\section*{Does a coordinate-dependent transition dipole break the mirror symmetry between absorption and emission?}

I am modelling a point defect in a nitride dielectric film. Its optical transition couples to one totally symmetric local mode. The ground and excited potentials are parabolas of equal frequency, and their minima are displaced from each other. With a constant transition dipole, both zero-temperature spectra follow the same Poisson distribution, so they are mirror images about the zero-phonon line.

Now I let the dipole vary linearly along the mode, $\mu(q)=\mu_0+\mu_1 q$. The constant (Franck--Condon) and linear (Herzberg--Teller) parts add as amplitudes, so they can interfere. What are the line intensities in absorption and in emission? Is the interference the same in both, and what decides its sign?

\section*{Answer}

Measured from the amplitude of the zero-phonon line, the interference has opposite signs in the two spectra, for every line with $v\ge 1$. The derivation needs one operator identity and the Poisson overlaps.

\subsection*{1. Premises and conventions}

\begin{itemize}
\item The ground state $g$ and the excited state $e$ are nondegenerate, and the vibronic states are products of an electronic and a vibrational factor (adiabatic approximation).
\item One mode of frequency $\omega$ is displaced. All other modes have the same potential in $g$ and $e$ and do not affect the dipole, so at zero temperature they contribute a factor 1.
\item The coordinate $q$ is dimensionless and is measured from the ground-state minimum. Its conjugate momentum $p$ obeys $[q,p]=i$.
\item The transition dipole has a fixed direction. Its component along that direction is real and linear, $\mu(q)=\mu_0+\mu_1q$.
\item The temperature is zero. Absorption starts from the lowest vibrational level of $g$, and emission starts from the lowest vibrational level of $e$.
\end{itemize}

The vibrational Hamiltonians are
\begin{equation}
H_g=\tfrac12\hbar\omega\,(p^2+q^2),\qquad
H_e=E_{00}+\tfrac12\hbar\omega\,\bigl[p^2+(q-d)^2\bigr],
\label{eq:H}
\end{equation}
with the displacement
\begin{equation}
d=s\sqrt{2S},\qquad s=\pm1,\qquad S=\frac{d^2}{2}>0 .
\label{eq:d}
\end{equation}
Here $S$ is the Huang--Rhys factor. The two zero-point energies are equal, so $E_{00}$ is the energy of the zero-phonon line. Write $|v_g\rangle$ and $|v_e\rangle$ for the eigenstates of $H_g$ and $H_e$ with $v$ quanta.

The intensities below are squared dipole matrix elements,
\begin{equation}
I_{\rm abs}(v)=\bigl|\langle v_e|\mu(q)|0_g\rangle\bigr|^2,\qquad
I_{\rm em}(v)=\bigl|\langle v_g|\mu(q)|0_e\rangle\bigr|^2 .
\label{eq:I}
\end{equation}
The absorption lines lie at $E_{00}+v\hbar\omega$ and the emission lines at $E_{00}-v\hbar\omega$. For a refractive index that is constant across the band, the absorption cross section is proportional to $h\nu\,I_{\rm abs}$ and the emitted photon rate to $(h\nu)^3I_{\rm em}$. Equation \eqref{eq:I} thus describes spectra from which these frequency factors have been divided out. Mirror symmetry means that $I_{\rm abs}(v)$ and $I_{\rm em}(v)$ agree for all $v$ up to a common scale factor.

\subsection*{2. The overlaps}

Let $a=(q+ip)/\sqrt2$ be the lowering operator of the ground-state oscillator. The excited-state oscillator is centred at $d$, so its lowering operator is
\begin{equation}
b=\frac{(q-d)+ip}{\sqrt2}=a-\frac{d}{\sqrt2}=a-s\sqrt S .
\label{eq:b}
\end{equation}
Since $a|0_g\rangle=0$, it follows that $b|0_g\rangle=-s\sqrt S\,|0_g\rangle$. Take the product with $\langle v_e|$ and use $\langle v_e|b=\sqrt{v+1}\,\langle (v+1)_e|$:
\begin{equation}
\sqrt{v+1}\,\langle (v+1)_e|0_g\rangle=-s\sqrt S\,\langle v_e|0_g\rangle .
\end{equation}
Repeated use of this recursion gives
\begin{equation}
\langle v_e|0_g\rangle=\frac{(-s\sqrt S)^v}{\sqrt{v!}}\,\langle 0_e|0_g\rangle .
\end{equation}
The states $|v_e\rangle$ are complete, so the squares of these overlaps sum to 1. Because $\sum_v S^v/v!=e^{S}$, this fixes $\langle 0_e|0_g\rangle^2=e^{-S}$. With the positive root,
\begin{equation}
\langle v_e|0_g\rangle=e^{-S/2}\frac{(-s\sqrt S)^v}{\sqrt{v!}} .
\label{eq:fcabs}
\end{equation}

For emission, $b|0_e\rangle=0$ and \eqref{eq:b} give $a|0_e\rangle=s\sqrt S\,|0_e\rangle$. The same steps lead to
\begin{equation}
\langle v_g|0_e\rangle=e^{-S/2}\frac{(s\sqrt S)^v}{\sqrt{v!}} .
\label{eq:fcem}
\end{equation}
Both squares are the Poisson weight
\begin{equation}
P_v=e^{-S}\frac{S^v}{v!} .
\end{equation}
This is the mirror-symmetric result for a constant dipole.

\subsection*{3. The matrix element of $q$}

Subtract the two Hamiltonians in \eqref{eq:H}. The kinetic terms and the terms in $q^2$ cancel:
\begin{equation}
H_e-H_g=E_{00}+\hbar\omega\left(\frac{d^2}{2}-d\,q\right)=E_{00}+\hbar\omega\,(S-d\,q).
\label{eq:diff}
\end{equation}
The coordinate is therefore a linear function of $H_e-H_g$. Place \eqref{eq:diff} between $\langle v_e|$ and $|u_g\rangle$. On the left side $H_e$ acts on the bra and $H_g$ on the ket, and each gives its eigenvalue:
\begin{equation}
\bigl[E_{00}+(v-u)\hbar\omega\bigr]\langle v_e|u_g\rangle
=(E_{00}+\hbar\omega S)\langle v_e|u_g\rangle-\hbar\omega\, d\,\langle v_e|q|u_g\rangle .
\end{equation}
Solve for the last matrix element:
\begin{equation}
\langle v_e|q|u_g\rangle=\frac{S-(v-u)}{d}\,\langle v_e|u_g\rangle .
\label{eq:key}
\end{equation}
The matrix element of $q$ is the overlap multiplied by a number that depends on the change of quantum number.

For absorption, set $u=0$. For emission to $|v_g\rangle$, the excited level is 0 and the ground level is $v$, so $v-u$ in \eqref{eq:key} becomes $-v$. The wavefunctions are real, so bra and ket may be exchanged. Since $1/d=s/\sqrt{2S}$,
\begin{equation}
\langle v_e|q|0_g\rangle=s\,\frac{S-v}{\sqrt{2S}}\,\langle v_e|0_g\rangle,\qquad
\langle v_g|q|0_e\rangle=s\,\frac{S+v}{\sqrt{2S}}\,\langle v_g|0_e\rangle .
\label{eq:qel}
\end{equation}

\subsection*{4. The intensities}

Multiply \eqref{eq:qel} by $\mu_1$, add $\mu_0$ times the overlap, and square:
\begin{equation}
\boxed{\;
\begin{aligned}
I_{\rm abs}(v)&=P_v\left[\mu_0+s\mu_1\frac{S-v}{\sqrt{2S}}\right]^2,\\
I_{\rm em}(v)&=P_v\left[\mu_0+s\mu_1\frac{S+v}{\sqrt{2S}}\right]^2 .
\end{aligned}\;}
\label{eq:main}
\end{equation}
The product $s\mu_1$ does not depend on the choice of positive direction of $q$, because reversing that direction changes the sign of both factors. Changing the sign of an electronic wavefunction reverses $\mu_0$ and $\mu_1$ together and leaves the squares unchanged. The sign of $s\mu_0\mu_1$ is therefore a physical property of the defect.

\subsection*{5. The sign of the interference}

The zero-phonon line has the same amplitude factor in both spectra. Call it $m$, and abbreviate the change per quantum by $\kappa$:
\begin{equation}
m=\mu_0+s\mu_1\sqrt{\frac S2}=\mu\!\left(\frac d2\right),\qquad
\kappa=\frac{s\mu_1}{\sqrt{2S}} .
\label{eq:m}
\end{equation}
Thus $m$ is the dipole halfway between the two minima. Equation \eqref{eq:main} becomes
\begin{equation}
I_{\rm abs}(v)=P_v\,(m-v\kappa)^2,\qquad I_{\rm em}(v)=P_v\,(m+v\kappa)^2 .
\label{eq:sym}
\end{equation}
Expanding the squares gives cross terms $-2m\kappa vP_v$ in absorption and $+2m\kappa vP_v$ in emission. For $m\kappa>0$ the interference is destructive in absorption and constructive in emission. For $m\kappa<0$ the roles are exchanged.

The reference amplitude matters in this statement. If the amplitude is split into $\mu_0$ and the rest, as in \eqref{eq:main}, the cross terms are proportional to $\mu_0\kappa(S-v)$ and $\mu_0\kappa(S+v)$. These have opposite signs for $v>S$ and equal signs for $v<S$. The split about $m$ gives opposite signs for every $v\ge1$.

A negative cross term does not by itself make a line weaker than $P_vm^2$, because the term $v^2\kappa^2$ is positive. With
\begin{equation}
\xi=\frac{\kappa}{m}\qquad(m\neq0),
\end{equation}
the absorption line is weaker than $P_vm^2$ when $(1-v\xi)^2<1$, that is, when $0<v\xi<2$. It vanishes when $v\xi=1$.

\subsection*{6. Why the two spectra sample different dipoles}

By \eqref{eq:diff}, the vertical gap between the two potentials at coordinate $q$ is $E_{00}+\hbar\omega(S-dq)$. Setting this gap equal to the photon energy $E_{00}\pm v\hbar\omega$ gives
\begin{equation}
q^*_{\rm abs}(v)=\frac{S-v}{d}=\frac d2-\frac vd,\qquad
q^*_{\rm em}(v)=\frac{S+v}{d}=\frac d2+\frac vd .
\label{eq:qstar}
\end{equation}
These are the factors that multiply the overlaps in \eqref{eq:qel}. Each line thus has intensity $P_v\,\mu(q^*)^2$, with the dipole taken at the coordinate where the vertical gap matches the photon energy. The two coordinates lie at equal distances on opposite sides of the midpoint $d/2$. A dipole that grows in magnitude from one side to the other is therefore smaller for one spectrum and larger for the other.

\subsection*{7. When mirror symmetry survives}

Subtracting the two expressions in \eqref{eq:sym} gives
\begin{equation}
I_{\rm em}(v)-I_{\rm abs}(v)=4m\kappa\,v\,P_v .
\label{eq:asym}
\end{equation}
If $m\neq0$, the zero-phonon lines are equal and nonzero, so the common scale factor in the definition of mirror symmetry must be 1. Equation \eqref{eq:asym} then requires $\kappa=0$, which means $\mu_1=0$. If $m=0$, the intensities are equal for every $v$. For $S>0$, mirror symmetry therefore holds if and only if $m\mu_1=0$. A linear term alone does not break it. The breaking needs both a linear term and a nonzero dipole at the midpoint.

Displacement is also needed. As $S\to0$ at fixed $\mu_0$ and $\mu_1$, both spectra in \eqref{eq:main} tend to the same two lines, $I(0)=\mu_0^2$ and $I(1)=\mu_1^2/2$.

The total intensities provide an independent check. By completeness, the sum over final states is the mean of $\mu(q)^2$ in the initial state. In $|0_g\rangle$ the mean of $q$ is 0 and its variance is $1/2$. In $|0_e\rangle$ the mean is $d$ and the variance is again $1/2$. Hence
\begin{equation}
\sum_v I_{\rm abs}(v)=\mu_0^2+\frac{\mu_1^2}{2},\qquad
\sum_v I_{\rm em}(v)=(\mu_0+\mu_1d)^2+\frac{\mu_1^2}{2} .
\label{eq:sums}
\end{equation}
Their difference is $2\mu_1d\,(\mu_0+\mu_1d/2)=2m\mu_1d$. Summing \eqref{eq:asym} with $\sum_v vP_v=S$ gives $4m\kappa S=2m\mu_1d$, in agreement.

\subsection*{8. Separating $S$ from the interference}

Let $r_{\rm abs}$ and $r_{\rm em}$ be the intensities of the $v=1$ lines divided by that of the zero-phonon line. From \eqref{eq:sym},
\begin{equation}
r_{\rm abs}=S(1-\xi)^2,\qquad r_{\rm em}=S(1+\xi)^2 .
\end{equation}
For $|\xi|\le1$ the square roots are $\sqrt S(1-\xi)$ and $\sqrt S(1+\xi)$. Their sum and difference give
\begin{equation}
S=\left(\frac{\sqrt{r_{\rm abs}}+\sqrt{r_{\rm em}}}{2}\right)^2,\qquad
\xi=\frac{\sqrt{r_{\rm em}}-\sqrt{r_{\rm abs}}}{\sqrt{r_{\rm em}}+\sqrt{r_{\rm abs}}} .
\label{eq:invert}
\end{equation}
Under the condition $|\xi|\le1$, the two spectra together determine both quantities. A constant-dipole reading of one spectrum would instead identify $S$ with $r_{\rm abs}$ or with $r_{\rm em}$.

\subsection*{9. Numerical illustration: a model defect in a nitride dielectric}

All parameters here are assumed, so the results belong to the model and not to a particular defect. Take $E_{00}=2.0$ eV, $\hbar\omega=150$ meV, $S=0.3$, $s=+1$ and $\mu_1/\mu_0=0.2$. Equation \eqref{eq:m} gives
\begin{equation}
\frac{m}{\mu_0}=1.077,\qquad \frac{\kappa}{\mu_0}=0.2582,\qquad \xi=0.2396 .
\end{equation}
The table lists the intensities relative to the zero-phonon line, $(S^v/v!)(1\mp v\xi)^2$, next to the constant-dipole value $S^v/v!$. Photon energies are in eV.

\begin{center}
\begin{tabular}{cccccc}
\hline
$v$ & $h\nu_{\rm abs}$ & $h\nu_{\rm em}$ & $S^v/v!$ & absorption & emission\\
\hline
0 & 2.00 & 2.00 & 1 & 1 & 1\\
1 & 2.15 & 1.85 & 0.3000 & 0.1734 & 0.4610\\
2 & 2.30 & 1.70 & 0.0450 & 0.0122 & 0.0985\\
3 & 2.45 & 1.55 & 0.0045 & 0.0004 & 0.0133\\
\hline
\end{tabular}
\end{center}

Each of the three absorption sidebands is weaker than its constant-dipole value, and each emission sideband is stronger. At $v=1$ the emission-to-absorption ratio is 2.66. Restoring the frequency factors $h\nu$ and $(h\nu)^3$ changes the relative $v=1$ intensities to 0.186 in absorption and 0.365 in emission, so the emission sideband remains the stronger one.

The absorption and emission curves cross at $\mu_1/\mu_0=0$, and the stronger $v=1$ sideband changes from absorption to emission there. Plotted are the $v=1$ intensities relative to the zero-phonon line, without the frequency factors, against $\mu_1/\mu_0$ at fixed $S=0.3$ and $s=+1$.

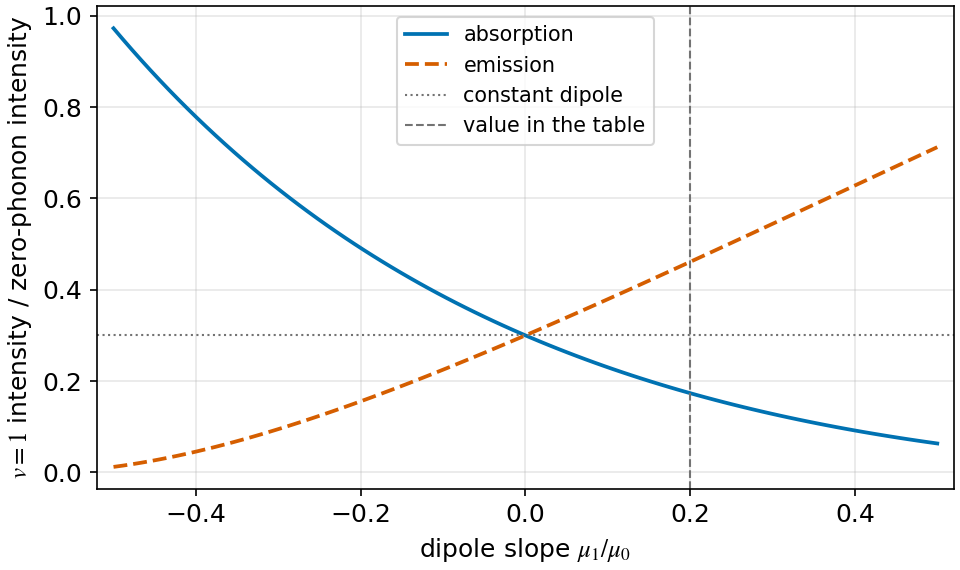

A constant-dipole reading of the table would give $S=0.173$ from absorption and $S=0.461$ from emission. Equation \eqref{eq:invert} applied to the same two entries returns $S=0.300$ and $\xi=0.240$, the values that generated the spectra.